# Purity and von Neumann entropy of a Gaussian state: solution key

## Question

A system of $n$ bosonic modes is in a Gaussian state $\rho$ with covariance matrix $\sigma$, normalised so that the vacuum has $\sigma=\mathbb 1$.

(a) Show that $\rho$ is unitarily equivalent to a product of thermal states. *(6 marks)*

(b) Derive the purity $\mathrm{Tr}\,\rho^2$. *(3 marks)*

(c) Derive the entropy $S(\rho)=-\mathrm{Tr}\,\rho\ln\rho$, and show that neither quantity depends on displacement or squeezing. *(4 marks)*

(d) Show that $\rho$ has the largest entropy among all states with the same $\sigma$. *(5 marks)*

(e) Evaluate the results for an optical phonon mode of silicon at 300 K. *(4 marks)*

## Premises and conventions

For each mode let $[a_k,a_k^\dagger]=1$ and define
$$x_k=a_k+a_k^\dagger,\qquad p_k=-i(a_k-a_k^\dagger).$$
Then $[x_k,p_k]=2i$. Collect the quadratures in $R=(x_1,p_1,\dots,x_n,p_n)^T$, so that
$$[R_j,R_l]=2i\,\Omega_{jl},\qquad \Omega=\bigoplus_{k=1}^n\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$
The number $n$ of modes is finite, and the operators act irreducibly on the Fock space of the $n$ modes.

The mean vector is $d=\langle R\rangle$. With $\Delta R=R-d$, the covariance matrix is
$$\sigma_{jl}=\tfrac12\langle \Delta R_j\Delta R_l+\Delta R_l\Delta R_j\rangle .$$
All states considered have finite second moments. Adding the squares of the quadratures gives
$$x_k^2+p_k^2=4a_k^\dagger a_k+2. \tag{1}$$
In the vacuum $\langle x_k^2\rangle=\langle p_k^2\rangle=1$, as required.

A state is Gaussian if its characteristic function is
$$\chi_\rho(\xi)=\mathrm{Tr}\left[\rho\,e^{i\xi^TR}\right]=\exp\left(i\xi^Td-\tfrac12\xi^T\sigma\xi\right),\qquad \xi\in\mathbb R^{2n}. \tag{2}$$
A characteristic function determines its state uniquely. Logarithms are natural, entropy is in units of $k_B$, and $0\ln0=0$.

## Solution (a): reduction to thermal states

**Step 1: $\sigma$ is positive definite.** For complex $z$ put $A=\sum_j z_j\Delta R_j$. Splitting $\Delta R_j\Delta R_l$ into half its anticommutator and half its commutator gives
$$0\le\langle A^\dagger A\rangle=z^\dagger(\sigma+i\Omega)z. \tag{3}$$
For real $z$ the antisymmetric part drops out, so $\sigma\ge0$. Suppose $\sigma v=0$ for a real $v\ne0$. Insert $z=v+itw$ with $w=\Omega^Tv$ and real $t$. Since $v^T\Omega w=|v|^2$, the right side of (3) becomes
$$t^2w^T\sigma w-2t|v|^2,$$
which is negative for sufficiently small $t>0$. This contradicts (3), so $\sigma>0$.

**Step 2: symplectic eigenvalues.** Williamson's theorem applies to every real, symmetric, positive definite matrix of even dimension. It supplies a real matrix $M$ with
$$\sigma=MDM^T,\qquad M\Omega M^T=\Omega,\qquad D=\bigoplus_{k=1}^n\nu_k\mathbb 1_2,\qquad \nu_k>0. \tag{4}$$
Multiplying $\sigma+i\Omega\ge0$ by $M^{-1}$ from the left and by its transpose from the right gives $D+i\Omega\ge0$. Each $2\times2$ block of this matrix has eigenvalues $\nu_k\pm1$. Hence $\nu_k\ge1$.

The $\nu_k$ can be found without constructing $M$. The transpose $M^T$ is also symplectic, so $\Omega M=(M^T)^{-1}\Omega$ and
$$\Omega\sigma=(M^T)^{-1}(\Omega D)M^T.$$
Thus $\Omega\sigma$ has the eigenvalues of $\Omega D$, which are $\pm i\nu_k$.

**Step 3: the unitary.** The operators $MR+d$ have the same commutators as $R$. Their exponentials obey the same Weyl relations and, because $M$ is invertible, generate the same irreducible set up to phases. The Stone–von Neumann theorem therefore gives a unitary $U$ with
$$U^\dagger RU=MR+d. \tag{5}$$
Define $\tau=U^\dagger\rho U$. Then
$$\chi_\rho(\xi)=\mathrm{Tr}\left[\tau e^{i\xi^T(MR+d)}\right]=e^{i\xi^Td}\,\chi_\tau(M^T\xi).$$
Comparison with (2) and (4) yields
$$\chi_\tau(\eta)=\exp\left(-\tfrac12\eta^TD\eta\right)=\prod_{k=1}^n e^{-\nu_k|\eta_k|^2/2}, \tag{6}$$
where $\eta_k$ is the pair of components belonging to mode $k$.

**Step 4: identify each factor.** Consider one mode and the state
$$\tau_\nu=(1-q)\sum_{m=0}^\infty q^m|m\rangle\langle m|,\qquad q=\frac{\nu-1}{\nu+1}, \tag{7}$$
with $0\le q<1$ and $q^0=1$ also at $q=0$. For $\eta=(\eta_1,\eta_2)$,
$$i(\eta_1x+\eta_2p)=\alpha a^\dagger-\alpha^*a,\qquad \alpha=i\eta_1-\eta_2.$$
Let $s=|\alpha|^2=|\eta|^2$. Normal ordering gives
$$e^{\alpha a^\dagger-\alpha^*a}=e^{-s/2}e^{\alpha a^\dagger}e^{-\alpha^*a}.$$
Since $\|a^j|m\rangle\|^2=m!/(m-j)!$ for $j\le m$,
$$\langle m|e^{\alpha a^\dagger-\alpha^*a}|m\rangle=e^{-s/2}\sum_{j=0}^m\binom mj\frac{(-s)^j}{j!}.$$
Now use
$$\sum_{m=j}^\infty\binom mj q^m=\frac{q^j}{(1-q)^{j+1}}.$$
The double series converges absolutely, because replacing $-s$ by $s$ gives the convergent sum $(1-q)^{-1}e^{sq/(1-q)}$. The order of summation may therefore be exchanged:
$$\chi_{\tau_\nu}(\eta)=e^{-s/2}\sum_{j=0}^\infty\frac1{j!}\left(\frac{-sq}{1-q}\right)^j
=\exp\left[-\frac s2\,\frac{1+q}{1-q}\right]=e^{-\nu|\eta|^2/2}.$$
The last equality follows from $1+q=2\nu/(\nu+1)$ and $1-q=2/(\nu+1)$.

This is one factor of (6). Uniqueness of the characteristic function gives
$$\boxed{\rho=U\left(\bigotimes_{k=1}^n\tau_{\nu_k}\right)U^\dagger.} \tag{8}$$

## Solution (b): purity

The unitary in (8) cancels under the trace, and the trace of a tensor product factorises. For one factor,
$$\mathrm{Tr}\,\tau_\nu^2=(1-q)^2\sum_{m=0}^\infty q^{2m}=\frac{(1-q)^2}{1-q^2}=\frac{1-q}{1+q}=\frac1\nu.$$
Taking determinants of $M\Omega M^T=\Omega$ gives $(\det M)^2=1$. Hence (4) implies $\det\sigma=\prod_k\nu_k^2$, and
$$\boxed{\mathrm{Tr}\,\rho^2=\prod_{k=1}^n\frac1{\nu_k}=\frac1{\sqrt{\det\sigma}}.} \tag{9}$$

**Independent check.** With $\alpha_k=i\xi_{2k-1}-\xi_{2k}$ the Jacobian has modulus 1. The Parseval relation for characteristic functions then reads
$$\mathrm{Tr}\,\rho^2=\frac1{\pi^n}\int_{\mathbb R^{2n}}|\chi_\rho(\xi)|^2\,d^{2n}\xi
=\frac1{\pi^n}\int_{\mathbb R^{2n}}e^{-\xi^T\sigma\xi}\,d^{2n}\xi=\frac1{\sqrt{\det\sigma}}.$$
The phase containing $d$ disappears in the modulus.

## Solution (c): entropy

Equation (8) shows that $\rho$ has the eigenvalues of $\bigotimes_k\tau_{\nu_k}$. Entropy is additive for a tensor product, so one mode suffices. Its mean occupation is
$$N=(1-q)\sum_{m=0}^\infty mq^m=\frac q{1-q}=\frac{\nu-1}2. \tag{10}$$
For $\nu>1$, taking the logarithm of the eigenvalues $(1-q)q^m$ gives
$$S(\tau_\nu)=-\ln(1-q)-N\ln q.$$
Substitute $1-q=2/(\nu+1)$ and $q=(\nu-1)/(\nu+1)$:
$$S(\tau_\nu)=\ln\frac{\nu+1}2+\frac{\nu-1}2\left[\ln\frac{\nu+1}2-\ln\frac{\nu-1}2\right].$$
Collecting the coefficients of the two logarithms defines
$$g(\nu)=\frac{\nu+1}2\ln\frac{\nu+1}2-\frac{\nu-1}2\ln\frac{\nu-1}2. \tag{11}$$
At $\nu=1$ the state is the vacuum and both sides vanish. Therefore
$$\boxed{S(\rho)=\sum_{k=1}^n g(\nu_k).} \tag{12}$$

**Displacement and squeezing.** The vector $d$ occurs in neither (9) nor (12). A squeezing unitary acts on the covariance matrix as $\sigma\mapsto K\sigma K^T$ with $K$ symplectic. Then
$$K\sigma K^T=(KM)D(KM)^T,$$
and $KM$ is symplectic. The $\nu_k$ are unchanged, and so are purity and entropy.

## Solution (d): maximum entropy

Let $\rho'$ be any state, Gaussian or not, with covariance matrix $\sigma$. Call its mean $d'$, and let $U'$ be the unitary of (5) with $d'$ in place of $d$. The state $\tau'=U'^\dagger\rho'U'$ has the same entropy as $\rho'$. Taking first and second moments of (5) shows that $\tau'$ has zero mean and covariance matrix $D$. By (1), its mean occupations are
$$\langle a_k^\dagger a_k\rangle=\frac{\nu_k-1}2=N_k. \tag{13}$$

Let $m=(m_1,\dots,m_n)$ label the Fock states, and write
$$p_m=\langle m|\tau'|m\rangle,\qquad w_m=\prod_{k=1}^n(1-q_k)q_k^{m_k}.$$
Here $w_m$ are the eigenvalues of $\tau=\bigotimes_k\tau_{\nu_k}$.

**Step 1: dropping off-diagonal elements does not lower the entropy.** Let $|i\rangle$ be a complete eigenbasis of $\tau'$ with eigenvalues $\lambda_i$, and let $c_{im}=|\langle m|i\rangle|^2$. Then
$$p_m=\sum_i c_{im}\lambda_i,\qquad \sum_i c_{im}=1,\qquad \sum_m c_{im}=1.$$
The function $f(y)=-y\ln y$ is strictly concave on $[0,1]$. Jensen's inequality gives $f(p_m)\ge\sum_i c_{im}f(\lambda_i)$. Summing over $m$,
$$S(\tau')=\sum_i f(\lambda_i)\le\sum_m f(p_m). \tag{14}$$

**Step 2: compare with the thermal probabilities.** If $w_m=0$, some mode has $\nu_k=1$ and $m_k>0$. For that mode (13) gives $\sum_m m_kp_m=0$. All terms are non-negative, so $p_m=0$ as well. For $w_m>0$, the inequality $\ln y\le y-1$ with $y=w_m/p_m$ gives
$$-p_m\ln p_m\le-p_m\ln w_m+w_m-p_m,$$
which also holds at $p_m=0$. Summation removes the last two terms, because both distributions are normalised:
$$\sum_m f(p_m)\le-\sum_m p_m\ln w_m. \tag{15}$$

**Step 3: evaluate the bound.** The logarithm of $w_m$ is linear in the occupations, so (13) fixes its average:
$$-\sum_m p_m\ln w_m=\sum_{k=1}^n\left[-\ln(1-q_k)-N_k\ln q_k\right]=\sum_{k=1}^n g(\nu_k).$$
For a mode with $\nu_k=1$ the bracket is zero, since $m_k=0$ wherever $p_m>0$. Together with (14) and (15),
$$\boxed{S(\rho')\le\sum_{k=1}^n g(\nu_k)=S(\rho).} \tag{16}$$

**Equality.** Equality in (15) requires $p_m=w_m$ for every $m$. Equality in (14) and strict concavity require all $\lambda_i$ with $c_{im}>0$ to coincide for given $m$. Thus $|m\rangle$ is an eigenvector of $\tau'$ with eigenvalue $p_m=w_m$. Hence $\tau'=\tau$, and $\rho'$ is the Gaussian state with covariance $\sigma$ and mean $d'$. Once the mean is also specified, the maximiser is unique.

## Solution (e): an optical phonon of silicon

Take one transverse-optical normal mode of silicon with wavenumber $\tilde k=$ 517 cm$^{-1}$ (compiled value for 300 K, Ioffe Institute). The model treats it as an independent harmonic oscillator in thermal equilibrium at $T=$ 300 K.

**Thermal state.** The Gibbs probabilities are proportional to $e^{-m\,hc\tilde k/(k_BT)}$. They have the form (7) with
$$q=e^{-\theta},\qquad \theta=\frac{hc\tilde k}{k_BT},\qquad \nu=\frac{1+q}{1-q}=\coth\frac\theta2.$$

| Quantity | Value |
|---|---|
| $\theta$ | 2.48 |
| $q$ | 0.0838 |
| Mean occupation $N=(\nu-1)/2$ | 0.0914 |
| Symplectic eigenvalue $\nu$ | 1.18 |
| Purity $1/\nu$ | 0.845 |
| Entropy $g(\nu)$, in units of $k_B$ | 0.314 |

**Thermodynamic check.** The free energy is $F=\tfrac12hc\tilde k+k_BT\ln(1-e^{-\theta})$. Differentiation gives
$$-\frac1{k_B}\frac{\partial F}{\partial T}=-\ln(1-e^{-\theta})+\frac{\theta}{e^\theta-1}.$$
Since $\ln q=-\theta$ and $N=1/(e^\theta-1)$, this equals $-\ln(1-q)-N\ln q=g(\nu)$.

**Squeezed state.** Apply to the model mode a squeezing unitary with assumed parameter $r=$ 0.5. The covariance matrix becomes
$$\sigma_r=\begin{pmatrix}\nu e^{-2r}&0\\0&\nu e^{2r}\end{pmatrix}.$$
Its diagonal entries are 0.435 and 3.22. The smaller variance lies below the vacuum value 1, yet $\det\sigma_r=\nu^2$. Purity and entropy keep the values in the table, and a further displacement leaves them unchanged.

**Non-Gaussian comparison.** Since $N<1$ here, the mixture
$$\rho_{01}=(1-N)|0\rangle\langle0|+N|1\rangle\langle1|$$
is a valid state. It has zero mean, no correlation between $x$ and $p$, and both variances equal to $1+2N=\nu$. Its covariance matrix is therefore that of the thermal state. Its entropy is
$$S(\rho_{01})=-(1-N)\ln(1-N)-N\ln N,$$
which evaluates to 0.306. This is below the thermal value 0.314, in agreement with (16).

The entropy of the mixture falls back towards zero as $N\to1$, while that of the thermal state keeps rising. Both are plotted against the mean occupation $N$, with the two states sharing the covariance matrix $(1+2N)\mathbb 1$ at each point. At the marked occupation of the silicon mode, $N=$ 0.0914 at 300 K, the curves are still close together.

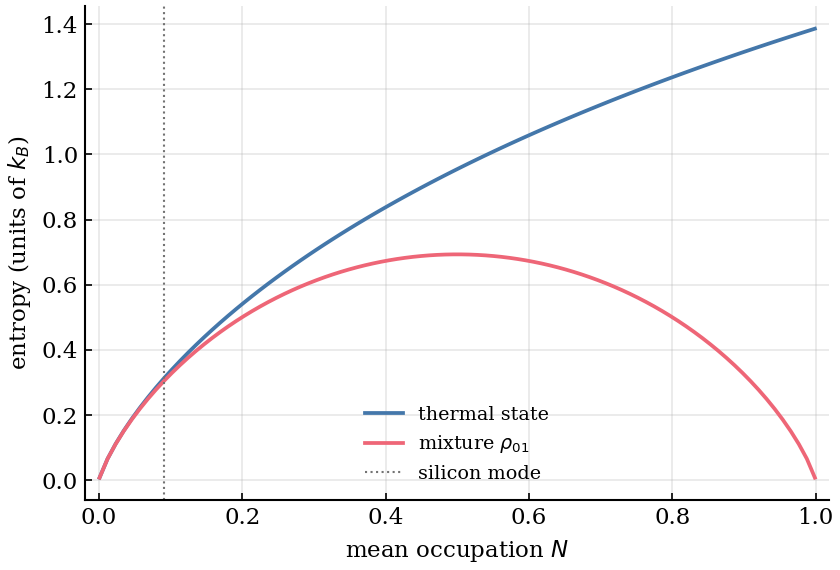

The purity of the mixture is $(1-N)^2+N^2=$ 0.834, which is also below the thermal value 0.845. Thus the Gaussian state maximises the entropy at fixed $\sigma$, but it does not in general minimise the purity.